# Macaroni channel: threshold, scale length and trap variability

**Model and conventions.** A semiconductor shell of permittivity $\varepsilon_s$ fills $R_f<r<R$. An insulating filler of permittivity $\varepsilon_f$ fills $r<R_f$. A gate oxide of permittivity $\varepsilon_{ox}$ and thickness $t$ surrounds the shell, and a gate of length $L$ surrounds the oxide. The shell is fully depleted: mobile charge is neglected, and the charge consists of filled acceptor-like traps, each carrying $-q$ with $q>0$, at mean density $N$. The filler, the oxide and the interfaces carry no charge.

The electrostatic potential $\phi$ equals $V_G-V_{FB}$ at the gate, $r=R+t$. The threshold voltage $V_T$ is the gate voltage at which the potential at $r=R$, averaged over angle and gate length, reaches a fixed value $\phi_T$. Capacitance $C$ is counted per unit area of the surface $r=R$.

Problems 1 to 4 use closed ends: $\partial\phi/\partial z=0$ at both ends of the gate. Problems 5 and 6 treat a disturbance that enters through the ends.

## Problem 1. Capacitance of the gate oxide

Find $C$ for a purely radial field in the oxide.

**Solution.** Let the surface $r=R$ carry charge $Q'$ per unit length. Gauss's law gives the outward field in the oxide,

$$E(r)=\frac{Q'}{2\pi\varepsilon_{ox}r}.$$

The potential difference between $R$ and $R+t$ is

$$\phi(R)-\phi(R+t)=\int_R^{R+t}E\,dr=\frac{Q'}{2\pi\varepsilon_{ox}}\ln\!\left(1+\frac tR\right).$$

The charge per unit area at $r=R$ is $Q'/(2\pi R)$. Dividing it by the potential difference gives

$$\boxed{C=\frac{\varepsilon_{ox}}{R\ln(1+t/R)}}$$

## Problem 2. Potential in the depleted shell

Take the trap charge as uniform, with density $-qN$. Find the radial field in the shell and the potential difference between its two surfaces.

**Solution.** With closed ends and uniform charge, $\phi$ depends on $r$ alone. The filler holds no charge and the field is regular on the axis, so Gauss's law makes the field zero for $r<R_f$. In the shell Poisson's equation reads

$$\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=\frac{qN}{\varepsilon_s}.$$

One integration from $R_f$, where $d\phi/dr=0$, gives

$$\frac{d\phi}{dr}=\frac{qN}{2\varepsilon_s}\,\frac{r^2-R_f^2}{r}.$$

A second integration gives the drop across the shell,

$$\Delta_s=\phi(R)-\phi(R_f)=\frac{qN}{2\varepsilon_s}\left[\frac{R^2-R_f^2}{2}-R_f^2\ln\frac{R}{R_f}\right].$$

The integrand is positive for $r>R_f$, so the potential is higher at the gated surface than at the filler.

## Problem 3. Threshold shift by the bulk charge

Find the change of $V_T$ when the trap density rises from zero to $N$.

**Solution.** The displacement is continuous at $r=R$. The slope from Problem 2 and the capacitance from Problem 1 give

$$C\,[V_G-V_{FB}-\phi(R)]=\varepsilon_s\left.\frac{d\phi}{dr}\right|_{R}=\frac{qN(R^2-R_f^2)}{2R}.$$

Setting $\phi(R)=\phi_T$ gives

$$V_T=V_{FB}+\phi_T+\frac{qN(R^2-R_f^2)}{2RC}.$$

The first two terms do not contain $N$, hence

$$\boxed{\Delta V_T=\frac{qN(R^2-R_f^2)}{2RC}}$$

The shift is positive because the filled traps are negative. The drop $\Delta_s$ does not enter, because the criterion refers to $r=R$. If $\phi(R_f)$ had to reach $\phi_T$ instead, $\phi(R)$ would have to equal $\phi_T+\Delta_s$, and the shift would be $\Delta V_T+\Delta_s$.

## Problem 4. Discrete traps

(a) Find the threshold shift $\delta$ caused by one filled trap at radius $r_0$ in the shell.

(b) The number $n$ of traps under the gate follows a Poisson distribution with mean $\bar n=N\pi(R^2-R_f^2)L$. Find the standard deviation of $V_T$.

**Solution.** (a) Average Poisson's equation over angle and over the length $L$. The angular derivatives vanish by periodicity, and the axial derivatives vanish because the ends are closed. The averaged potential $\bar\phi(r)$ therefore obeys the radial equation, with the charge $-q$ spread over a cylinder of radius $r_0$ and length $L$. Outside $r_0$, Gauss's law gives

$$2\pi rL\,\varepsilon\,\frac{d\bar\phi}{dr}=q .$$

Integration across the oxide gives the extra gate voltage needed at fixed $\bar\phi(R)$:

$$\delta=\frac{q\ln(1+t/R)}{2\pi L\varepsilon_{ox}}=\frac{q}{2\pi RLC}.$$

The radius $r_0$ has dropped out, so every trap in the shell has the same weight.

(b) Poisson's equation is linear, so $n$ traps shift the threshold by $n\delta$. For the Poisson distribution

$$\langle n(n-1)\rangle=\sum_{n\ge2}\frac{e^{-\bar n}\,\bar n^{\,n}}{(n-2)!}=\bar n^2,$$

and the variance is $\bar n^2+\bar n-\bar n^2=\bar n$. Therefore

$$\boxed{\sigma_{V_T}=\delta\sqrt{\bar n}=\frac{q\sqrt{N\pi(R^2-R_f^2)L}}{2\pi RLC}}$$

The mean shift is

$$\bar n\,\delta=\frac{qN\pi(R^2-R_f^2)L}{2\pi RLC}=\Delta V_T,$$

in agreement with Problem 3. It follows that $\sigma_{V_T}/\Delta V_T=1/\sqrt{\bar n}$. At fixed cross-section and density, $\sigma_{V_T}$ varies as $L^{-1/2}$, while $\Delta V_T$ does not depend on $L$.

## Problem 5. Scale length for a uniform cross-section

The ends now impose a disturbance $u=\phi-\phi_\infty(r)$ on the closed-end solution $\phi_\infty$ at the same gate voltage. Assume that $u$ depends on $z$ alone throughout $r<R$, and that the oxide field stays radial, so that $C$ applies at each $z$. Find the decay length of $u$.

**Solution.** The trap charge is contained in $\phi_\infty$, so $u$ obeys a charge-free equation. The gate voltage is fixed, so $u=0$ at the gate. Consider a slice of radius $R$ and thickness $dz$. The axial displacement is $-\varepsilon\,du/dz$, and its flux runs through both the shell and the filler. The net axial outflow from the slice is

$$-\pi\left[\varepsilon_s(R^2-R_f^2)+\varepsilon_fR_f^2\right]\frac{d^2u}{dz^2}\,dz .$$

The radial outflow into the oxide is $2\pi RC\,u\,dz$. Their sum is zero, so

$$\frac{d^2u}{dz^2}=\frac{u}{\lambda_u^2},\qquad
\boxed{\lambda_u^2=\frac{\varepsilon_s(R^2-R_f^2)+\varepsilon_fR_f^2}{2RC}}$$

The part carried by the shell is

$$\lambda_{sh}^2=\frac{\varepsilon_s(R^2-R_f^2)}{2RC}.$$

It equals $\lambda_u^2$ if the axial flux in the filler is set to zero. For $\varepsilon_f>0$ and $R_f>0$ the filler lengthens the decay.

## Problem 6. Scale length with the radial profile included

Drop the assumption that $u$ is uniform over the cross-section, and keep the radial oxide field. Consider $u=f(r)e^{-z/\lambda}$.

(a) Show that the longest decay length $\lambda_1$ exceeds $\lambda_u$.

(b) Give the equation that determines $\lambda_1$.

**Solution.** (a) Laplace's equation and the boundary conditions are

$$\frac1r\left(r\varepsilon f'\right)'+\frac{\varepsilon}{\lambda^2}f=0,\qquad f'(0)=0,\qquad \varepsilon_sf'(R)=-Cf(R),$$

with $f$ and $\varepsilon f'$ continuous at $R_f$. Multiply by $rf$ and integrate by parts from 0 to $R$:

$$\frac1{\lambda^2}=\frac{RC f(R)^2+\int_0^R\varepsilon f'^2\,r\,dr}{\int_0^R\varepsilon f^2\,r\,dr}.$$

By the Rayleigh–Ritz theorem, the lowest value $1/\lambda_1^2$ is the minimum of this quotient over continuous trial functions. The trial function $f=1$ gives

$$\frac{RC}{\tfrac12\left[\varepsilon_s(R^2-R_f^2)+\varepsilon_fR_f^2\right]}=\frac1{\lambda_u^2}.$$

For $C>0$ a constant violates the condition at $R$, so it is not an eigenfunction and the inequality is strict: $\lambda_1>\lambda_u$.

(b) Define $y=R/\lambda$, $p=R_f/R$, $\gamma=\varepsilon_f/\varepsilon_s$ and $\beta=RC/\varepsilon_s$. The regular solution in the filler is $f=J_0(r/\lambda)$. In the shell $f=a\,J_0(r/\lambda)+b\,Y_0(r/\lambda)$. Continuity of $f$ and $\varepsilon f'$ at $r/\lambda=py$ requires

$$aJ_0+bY_0=J_0,\qquad aJ_1+bY_1=\gamma J_1,$$

with all functions taken at $py$. The Wronskian $J_1Y_0-J_0Y_1=2/(\pi py)$ then gives

$$a=\frac{\pi py}{2}\left[\gamma J_1Y_0-J_0Y_1\right],\qquad b=\frac{\pi py}{2}(1-\gamma)J_0J_1 .$$

The condition at $R$ becomes

$$\boxed{y\,[aJ_1(y)+bY_1(y)]=\beta\,[aJ_0(y)+bY_0(y)]}$$

Its smallest positive root $y_1$ gives $\lambda_1=R/y_1$.

As a check, integrate the radial equation times $r$ from 0 to $R$. This gives $\lambda^{-2}\int_0^R\varepsilon fr\,dr=RCf(R)$. For $C\to0$ the lowest mode becomes constant, and the relation reduces to $\lambda_1\to\lambda_u$.

## Problem 7. Effect of thinning the shell

Reduce the shell thickness $s=R-R_f$ at fixed $R$, $t$, $L$, $N$ and permittivities. Determine the direction of change of $\Delta V_T$, $\sigma_{V_T}$ and $\lambda_u$, and their limits for $s\to0$.

**Solution.** All three quantities contain

$$R^2-R_f^2=s(2R-s),\qquad \frac{d}{ds}\,[s(2R-s)]=2(R-s)>0\quad(s<R).$$

The capacitance $C$ does not depend on $s$. Hence $\Delta V_T\propto s(2R-s)$ and $\sigma_{V_T}\propto\sqrt{s(2R-s)}$ both fall as the shell is thinned, and both tend to zero.

For the scale length, substitute $R_f^2=R^2-s(2R-s)$:

$$\lambda_u^2=\frac{\varepsilon_fR^2+(\varepsilon_s-\varepsilon_f)\,s(2R-s)}{2RC}.$$

This falls with $s$ if $\varepsilon_s>\varepsilon_f$. Its limit is not zero but $\varepsilon_fR/(2C)$, the value for a core made of filler.

Thinning therefore reduces all three quantities under the condition $\varepsilon_s>\varepsilon_f$. The filler sets a floor for the scale length, while the two threshold quantities have none.

## Problem 8. Application to a thinned shell

A shell is thinned to 4 nm and has a trap density of 10¹⁸ cm$^{-3}$, with all traps filled. The model cell has these assumed parameters: $R=$ 20 nm, $t=$ 10 nm, $L=$ 30 nm, and relative permittivities 12 for the shell, 4 for the gate oxide and 4 for the filler. Find $\Delta V_T$, $\sigma_{V_T}$ and the scale length, and compare them with an assumed starting thickness of 8 nm.

**Solution.** The filler radius after thinning is $R_f=$ 16 nm.

*Threshold.* Problem 3 gives $\Delta V_T=$ 132 mV. The drop across the shell from Problem 2 is $\Delta_s=$ 11.2 mV, which is smaller than the oxide term.

*Variability.* One trap shifts the threshold by $\delta=$ 9.73 mV. The mean number of traps is $\bar n=$ 13.6, so $\sigma_{V_T}=\delta\sqrt{\bar n}=$ 35.8 mV.

*Scale length.* The shell term gives $\lambda_{sh}=$ 9.36 nm. With the filler flux included, $\lambda_u=$ 11.8 nm. The equation of Problem 6 has $\beta=$ 0.822, $\gamma=$ 0.333 and $p=$ 0.800. Its root $y_1=$ 1.55 gives $\lambda_1=$ 12.9 nm, which lies above $\lambda_u$ as proved.

The plot below shows the three lengths against the shell thickness $s$, with $R=$ 20 nm, $t=$ 10 nm and the permittivities held fixed. As $s\to0$, $\lambda_{sh}$ tends to zero, whereas $\lambda_u$ tends to the filler limit of 9.01 nm. The curve of $\lambda_1$ lies above that of $\lambda_u$ over the whole range.

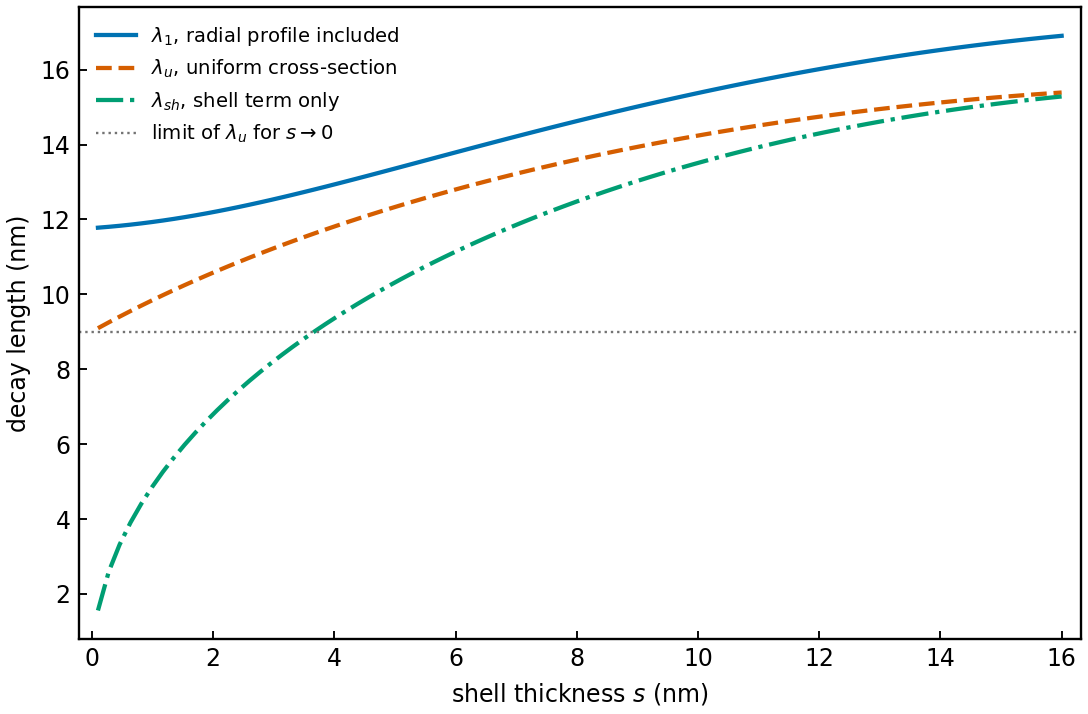

*End disturbance.* Let both ends impose the lowest mode with equal amplitude. With $z=0$ at mid-gate, the symmetric combination of $e^{z/\lambda_1}$ and $e^{-z/\lambda_1}$ is

$$u(r,z)=u_0f(r)\,\frac{\cosh(z/\lambda_1)}{\cosh(L/2\lambda_1)}.$$

The fraction left at mid-gate is $m=1/\cosh(L/2\lambda_1)$.

| Quantity | Shell of 8 nm | Shell of 4 nm | Ratio after/before |
|---|---:|---:|---:|
| $\Delta V_T$ (mV) | 235 | 132 | 0.562 |
| $\sigma_{V_T}$ (mV) | 47.8 | 35.8 | 0.750 |
| $\lambda_u$ (nm) | 13.6 | 11.8 | 0.869 |
| $\lambda_1$ (nm) | 14.6 | 12.9 | 0.884 |
| $m$ | 0.635 | 0.571 | 0.899 |

Thinning lowers the mean trap shift, its spread and the scale length in this model cell. The spread falls by a smaller factor than the mean, because it follows the square root of the trap number. The relative spread $\sigma_{V_T}/\Delta V_T=1/\sqrt{\bar n}$ consequently rises from 0.204 to 0.271.

The threshold values hold for closed ends. The values of $\lambda_1$ and $m$ describe the additional disturbance when the ends are driven.